\section*{Heating-rate shift of the relaxation onset: an inverse problem}

\subsection*{Problem}

Tensile Si on relaxed Si$_{0.7}$Ge$_{0.3}$ is heated from 300 K at constant ramp rate $B$. The onset temperature $T$ is the temperature at which the plastically relaxed strain $\gamma$ reaches the detection limit $\gamma_d=$ 10⁻⁴. The readings below are made for this exercise and rounded to whole kelvins. Their errors are independent, with standard deviation $\sigma_T=$ 2 K; errors in $B$ are set to zero.

\begin{center}
\begin{tabular}{cc}
$B$ (K/s) & $T$ (K)\\ \hline
0.1 & 838\\
0.3 & 868\\
1 & 899\\
3 & 933\\
10 & 970
\end{tabular}
\end{center}

Model inputs: assumed excess strain $s=$ 0.006 and assumed initial source strain $\gamma_0=$ 10⁻⁵. Both $s$ and $\gamma$ are counted as positive magnitudes.

Find the activation energy $Q$ and the prefactor $K_0$, with their errors.

\subsection*{Model}

Premises: thermally activated multiplication, $s$ held constant, $\gamma=0$ at the start. With Boltzmann constant $k$,
\begin{equation}
\frac{d\gamma}{dt}=K_0s^2e^{-Q/kT}\,(\gamma+\gamma_0).
\end{equation}
Separate the variables, put $dt=dT/B$ and integrate to the onset:
\begin{equation}
\Lambda\equiv\ln\!\left(1+\frac{\gamma_d}{\gamma_0}\right)
=\frac{K_0s^2}{B}\int_{T_i}^{T}e^{-q/T'}dT',\qquad q=\frac{Q}{k}.
\end{equation}
Here $T_i$ is the starting temperature. Replace it by zero. For the values fitted below, the added part of the integral is a fraction 2 × 10⁻²⁷ of the whole.

Substitute $T'=T/v$ and write $x=q/T$:
\begin{equation}
\Lambda=\frac{K_0s^2T}{B}E_2(x),\qquad
E_2(x)=\int_1^\infty\frac{e^{-xv}}{v^2}\,dv .
\end{equation}
Repeated integration by parts gives, for large $x$,
\begin{equation}
E_2(x)=\frac{e^{-x}}{x}\left(1-\frac{2}{x}+O(x^{-2})\right).
\end{equation}
The leading term gives the onset condition
\begin{equation}
\frac{K_0s^2kT^2}{BQ}e^{-Q/kT}=\Lambda ,
\end{equation}
and its logarithm is a straight line in $1/T$:
\begin{equation}
\ln\frac{B}{T^2}=c-\frac{q}{T},\qquad c=\ln\frac{K_0s^2}{q\Lambda}.
\end{equation}
In the logarithms, $B$ is in K/s, $T$ and $q$ are in K, and $K_0$ is in s$^{-1}$.

The next term corrects the slope. Since $1/T=x/q$, the full condition reads $\ln(B/T^2)=\text{const}+\ln[xE_2(x)]$, so
\begin{equation}
\frac{d\ln(B/T^2)}{d(1/T)}=-q\left(1-\frac{2}{x^2}+O(x^{-3})\right).
\end{equation}

\subsection*{Inference}

Set $u_i=1/T_i$ and $y_i=\ln(B_i/T_i^2)$, where $i$ now numbers the $n=5$ readings. Bars denote means, and $S=\sum_i(u_i-\bar u)^2$. The unweighted least-squares slope is
\begin{equation}
m=\frac{1}{S}\sum_i(u_i-\bar u)\,y_i .
\end{equation}
Its value is −2.662 × 10⁴ K. The leading estimate $q_0=-m$ gives $Q_0=kq_0=$ 2.294 eV.

Let $T_*=1/\bar u=$ 899.2 K and $B_*=T_*^2e^{\bar y}=$ 0.977 K/s. Take the fitted line as the tangent to the full curve at this point. With $x_0=q_0/T_*=$ 29.6, inversion of the slope correction to this order gives
\begin{equation}
x_*=x_0+\frac{2}{x_0},\qquad Q=kT_*x_*,\qquad
K_0=\frac{\Lambda B_*}{s^2T_*E_2(x_*)} .
\end{equation}
Results: $Q=$ 2.299 eV and $K_0=$ 1.76 × 10¹⁶ s$^{-1}$. The correction raises $Q$ by 0.0052 eV.

Back-check at 1 K/s: the $E_2$ condition with these parameters gives an onset at 899.9 K, against the reading of 899 K.

The onset moves to higher temperature as the ramp rate increases. The curve is the $E_2$ condition with the fitted $Q$ and $K_0$, at fixed $s=$ 0.006, $\gamma_0=$ 10⁻⁵ and $\gamma_d=$ 10⁻⁴; the five readings lie close to it.

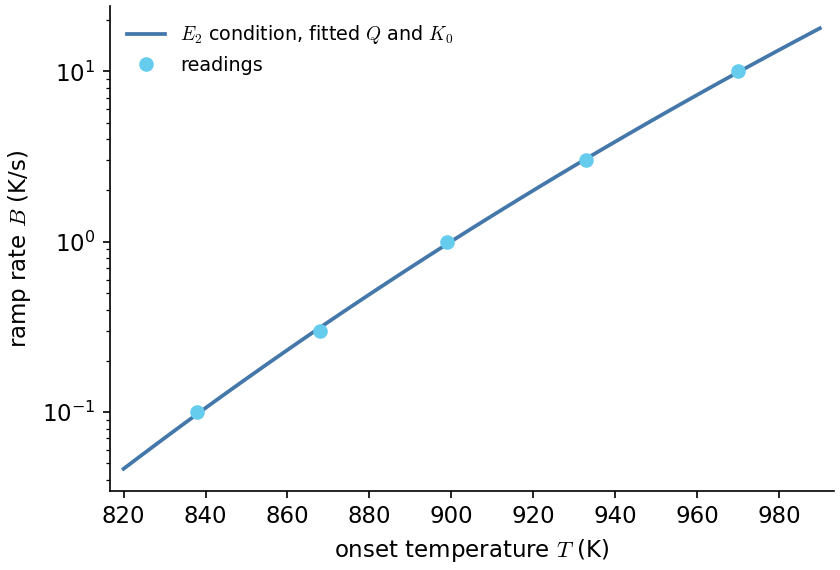

\subsection*{Errors from the temperature readings}

Work to first order in $\delta T_i$ and leading order in $1/x$. A reading error moves both coordinates:
\begin{equation}
\delta y_i=-\frac{2\,\delta T_i}{T_i},\qquad
\delta u_i=-\frac{\delta T_i}{T_i^2}.
\end{equation}
The displacement from the true line is therefore
\begin{equation}
e_i=\delta y_i+q\,\delta u_i=-w_i\,\delta T_i,\qquad
w_i=\frac{2}{T_i}+\frac{q}{T_i^2}.
\end{equation}
The slope changes by $\delta m=\sum_i(u_i-\bar u)e_i/S$. Since $q=-m$,
\begin{equation}
\delta q=\sum_i b_i\,\delta T_i,\qquad
b_i=\frac{(u_i-\bar u)w_i}{S},\qquad
\sigma_Q=k\sigma_T\Big(\sum_i b_i^2\Big)^{1/2}.
\end{equation}
Evaluated with $q=q_0$, this gives $\sigma_Q=$ 0.048 eV, which exceeds the slope correction to $Q$.

For the prefactor, $\ln K_0=c+\ln q+\ln\Lambda-2\ln s$. The intercept changes by $\delta c=\bar e+\bar u\,\delta q$, hence
\begin{equation}
\delta\ln K_0=\sum_i a_i\,\delta T_i,\qquad
a_i=\left(\bar u+\frac{1}{q}\right)b_i-\frac{w_i}{n}.
\end{equation}
The readings contribute $\sigma_T(\sum_i a_i^2)^{1/2}=$ 0.63 to the standard deviation of $\ln K_0$.

The errors of $Q$ and $K_0$ are correlated. At the fixed temperature $T_*$, the rate coefficient $R_*=K_0s^2e^{-Q/kT_*}$ obeys
\begin{equation}
\delta\ln R_*=\delta\ln K_0-\bar u\,\delta q
=\sum_i\left(\frac{b_i}{q}-\frac{w_i}{n}\right)\delta T_i .
\end{equation}
The readings contribute 0.034 to the standard deviation of $\ln R_*$, less than their contribution to that of $\ln K_0$. The value is $R_*=$ 0.0823 s$^{-1}$.

Consistency of the assigned $\sigma_T$: the fit residuals, converted to temperature, have the scatter
\begin{equation}
\left[\frac{1}{n-2}\sum_i\left(\frac{y_i-\bar y-m(u_i-\bar u)}{w_i}\right)^2\right]^{1/2}.
\end{equation}
It equals 1.1 K, below $\sigma_T$.

\subsection*{Errors from the strain inputs}

The inputs $s$, $\gamma_d$ and $\gamma_0$ enter the intercept and leave the fitted slope unchanged. With $r=\gamma_d/\gamma_0$,
\begin{equation}
\delta\ln K_0=-2\,\frac{\delta s}{s}+\frac{r}{(1+r)\ln(1+r)}\,\frac{\delta r}{r}.
\end{equation}
Take assumed independent relative standard deviations of 5\% in $s$ and 20\% in $r$. Added in quadrature to the reading errors, they give a standard deviation of 0.65 for $\ln K_0$.

The premise of constant $s$ can be tested within the model. Let the excess strain fall as $s-\gamma$. The variables still separate, and $\Lambda$ becomes
\begin{equation}
\Lambda_s=\int_0^{\gamma_d}\frac{s^2\,d\gamma}{(s-\gamma)^2(\gamma+\gamma_0)} .
\end{equation}
This integral contains neither $B$ nor $T$, so the inferred $Q$ is unchanged. The inferred $K_0$ rises by 1.1\%.

\subsection*{Answer}

\begin{itemize}
\item $Q=$ 2.30 eV, with standard deviation 0.05 eV.
\item $K_0=$ 1.8 × 10¹⁶ s$^{-1}$. One standard deviation in $\ln K_0$ spans 9.2 × 10¹⁵ s$^{-1}$ to 3.4 × 10¹⁶ s$^{-1}$.
\end{itemize}

Both values belong to the model with the made-up readings and the assumed strains.